# Open-system elastic constants from a single oxygen site

An oxide film in a memory cell is held at 1073 K in oxygen gas of fixed pressure and then loaded mechanically. If the load lasts long enough for oxygen to cross the film surface and reach equilibrium, the strain has two parts: bonds stretch, and the vacancy content shifts. One site with two states captures both.

## Step 1: Set up the site

The model rests on these premises.

- Each oxygen site is either filled ($n=0$) or vacant ($n=1$), independently of the others. Each state is counted once.
- Every site carries the same stress $\sigma_{ij}$, positive in tension. Strains are small, and repeated indices are summed.
- A site has reference volume $v_0$. Its strain, measured from the filled, stress-free state, is $S_{ijkl}\sigma_{kl}+n\,\eta_{ij}$, with the same compliance $S_{ijkl}$ in both states.
- Emptying a stress-free site and moving its atom to the gas costs a free energy $w$. Fixed temperature and oxygen pressure fix the chemical potential of oxygen in the gas, and hence $w$.

At fixed stress, the potential of state $n$ is

$$\varphi_n = n\,w - v_0\left(\tfrac12\,\sigma_{ij}S_{ijkl}\sigma_{kl} + n\,\eta_{ij}\sigma_{ij}\right).$$

**Predict:** if a vacancy expands the lattice along every axis, does uniaxial tension raise or lower the vacancy fraction $c$?

**Answer.** Uniaxial tension along any axis then has $\eta_{ij}\sigma_{ij}>0$. This lowers $\varphi_1$ relative to $\varphi_0$, so $c$ rises. With $z=e^{-\varphi_0/kT}+e^{-\varphi_1/kT}$, the mean of $n$ is

$$c=\frac{1}{1+\exp\left[(w-v_0\,\eta_{ij}\sigma_{ij})/kT\right]}.$$

## Step 2: Differentiate for the strain

The mean strain follows from the partition function:

$$\varepsilon_{ij}=\frac{kT}{v_0}\frac{\partial \ln z}{\partial\sigma_{ij}}=S_{ijkl}\sigma_{kl}+\eta_{ij}\,c.$$

**Predict:** what does a second derivative add to $S_{ijkl}$? Try it before reading on.

**Answer.** The stress also acts through $c$:

$$\frac{\partial c}{\partial\sigma_{kl}}=\frac{v_0}{kT}\,c(1-c)\,\eta_{kl}.$$

The open-system compliance is therefore

$$S^*_{ijkl}=\frac{\partial\varepsilon_{ij}}{\partial\sigma_{kl}}=S_{ijkl}+\chi\,\eta_{ij}\eta_{kl},\qquad \chi=\frac{v_0\,c(1-c)}{kT}.$$

This is a tangent compliance: $c$ is the vacancy fraction at the stress where the slope is taken. If $c$ is frozen instead, the slope is $S_{ijkl}$.

## Step 3: Specialise to an isotropic solid

Let $\eta_{ij}=\eta\,\delta_{ij}$, and let the frozen solid have Young's modulus $E$, Poisson's ratio $\nu$, bulk modulus $K$ and shear modulus $G$.

**Predict:** which of the four moduli will not change?

**Answer.** A pure shear stress has $\eta_{ij}\sigma_{ij}=0$, so it does not change $c$, and $G$ stays as it was. The others follow from components of $S^*$:

- $S^*_{1111}=1/E^*$ gives $\dfrac{1}{E^*}=\dfrac1E+\chi\eta^2$.
- $S^*_{1122}=-\nu^*/E^*$ gives $\nu^*=\dfrac{\nu-\chi\eta^2E}{1+\chi\eta^2E}$.
- $S^*_{iikk}=1/K^*$ gives $\dfrac1{K^*}=\dfrac1K+9\chi\eta^2$, because $\eta_{ii}\eta_{kk}=(3\eta)^2$.
- $\dfrac{1}{G^*}=\dfrac{2(1+\nu^*)}{E^*}=\dfrac{2(1+\nu)}{E}=\dfrac1G$, because the two $\chi\eta^2$ terms cancel.

## Step 4: Put in numbers

Take a model oxide with these assumed parameters: $v_0=$ 0.02 nm³, $w=$ 0.25 eV, $\eta=$ 0.1, $E=$ 200 GPa and $\nu=$ 0.3. At zero stress the site formula gives $c=$ 0.0628, and then $\chi\eta^2=$ 7.94 × 10⁻⁴ GPa⁻¹, to be compared with $1/E=$ 0.00500 GPa⁻¹.

**Predict:** which falls by the larger factor, $E$ or $K$?

| Quantity | Composition frozen | Oxygen pressure fixed |
|---|---:|---:|
| Young's modulus (GPa) | 200 | 173 |
| Poisson's ratio | 0.3 | 0.122 |
| Bulk modulus (GPa) | 167 | 76.1 |
| Shear modulus (GPa) | 76.9 | 76.9 |

**Answer.** $K$ does. The ratio $K/K^*$ is 2.19, while $E/E^*$ is 1.16. Hydrostatic tension drives the vacancy fraction with three normal stresses, and each new vacancy adds strain along three axes.

The bulk modulus falls by a larger factor than Young's modulus at every vacancy fraction between 0 and 1, as the plot of $K^*/K$ and $E^*/E$ against $c$ shows. Here $T=$ 1073 K, and $v_0$, $\eta$, $E$ and $\nu$ keep the values above, while $c$ is varied in place of $w$. Both ratios are lowest at $c=1/2$, where $c(1-c)$ is largest, and the vertical line marks the zero-stress value $c=$ 0.0628 used in the table.

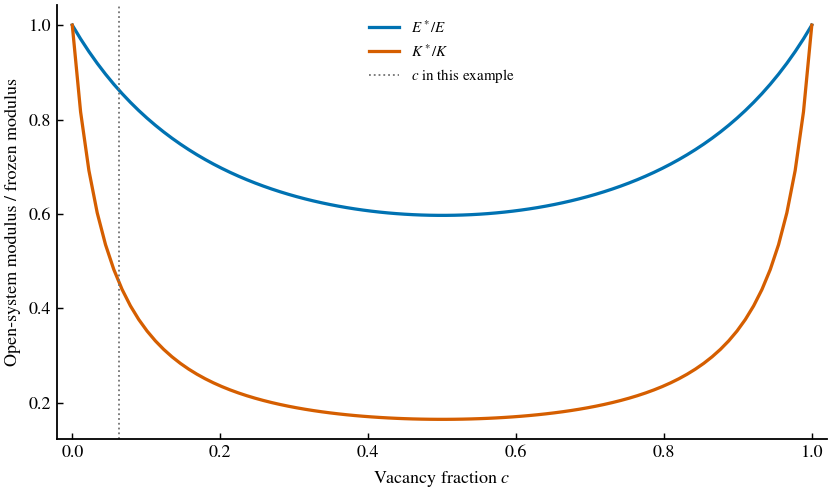

Now apply a finite uniaxial tension of 500 MPa. The site formula moves $c$ from 0.06275 to 0.06684, so the added compositional strain is $\eta\,\Delta c=$ 4.09 × 10⁻⁴. The zero-stress tangent predicts $\chi\eta^2\sigma=$ 3.97 × 10⁻⁴.

**Predict:** why is the tangent value the smaller one?

**Answer.** Here $c$ stays below one half, where $c(1-c)$ grows with $c$. The compliance therefore increases along the loading path.

## Step 5: Compare with the general statement

Now drop the two-state picture. Let $\Phi(\sigma,c)$ be the potential of the solid per mole of oxygen sites, with reference volume $V_0$ and

$$d\Phi=-V_0\,\varepsilon_{ij}\,d\sigma_{ij}+M\,dc.$$

The diffusion potential $M$ is the change in $\Phi$ per mole of sites emptied. Equilibrium with the gas requires $M=-\mu_{\mathrm O}$, where $\mu_{\mathrm O}$ is half the chemical potential of O₂. Fixed temperature and oxygen pressure thus hold $M$ constant.

**Predict:** which Maxwell relation links $M$ to the stress?

**Answer.** Define $\eta_{ij}=(\partial\varepsilon_{ij}/\partial c)_\sigma$. Equal mixed derivatives of $\Phi$ give

$$\left(\frac{\partial M}{\partial\sigma_{kl}}\right)_c=-V_0\,\eta_{kl}.$$

Setting $dM=0$ yields

$$dc=\frac{V_0\,\eta_{kl}\,d\sigma_{kl}}{(\partial M/\partial c)_\sigma}.$$

Inserting this in $d\varepsilon_{ij}=S_{ijkl}\,d\sigma_{kl}+\eta_{ij}\,dc$ gives

$$S^*_{ijkl}=S_{ijkl}+\chi\,\eta_{ij}\eta_{kl},\qquad \chi=\frac{V_0}{(\partial M/\partial c)_\sigma}.$$

The derivation assumes small strain and a composition that is stable at fixed stress, $(\partial M/\partial c)_\sigma>0$.

For independent sites, $M$ depends on composition through $RT\ln[c/(1-c)]$, whose slope is $RT/[c(1-c)]$. Hence $\chi=V_0c(1-c)/RT$. Since $V_0=N_{\mathrm A}v_0$ and $R=N_{\mathrm A}k$, this equals the one-site result of Step 2.

## Step 6: Test your understanding

Let the vacancies repel each other in a mean-field way. Per site, $M$ gains a term $A(c-c_0)$ with $A>0$, where $c_0$ is the zero-stress vacancy fraction found above. The term vanishes at zero stress, so $c_0$ still satisfies the equilibrium condition.

**Predict:** is the open solid now softer or stiffer than the one with independent sites?

**Answer.** It is stiffer. The slope of $M$ is larger, so the same stress changes $c$ by less:

$$\chi=\frac{v_0}{kT/[c_0(1-c_0)]+A}.$$

With an assumed $A=$ 1 eV, $E^*$ is 182 GPa instead of 173 GPa. It remains below the frozen value of 200 GPa, because $\chi$ is still positive.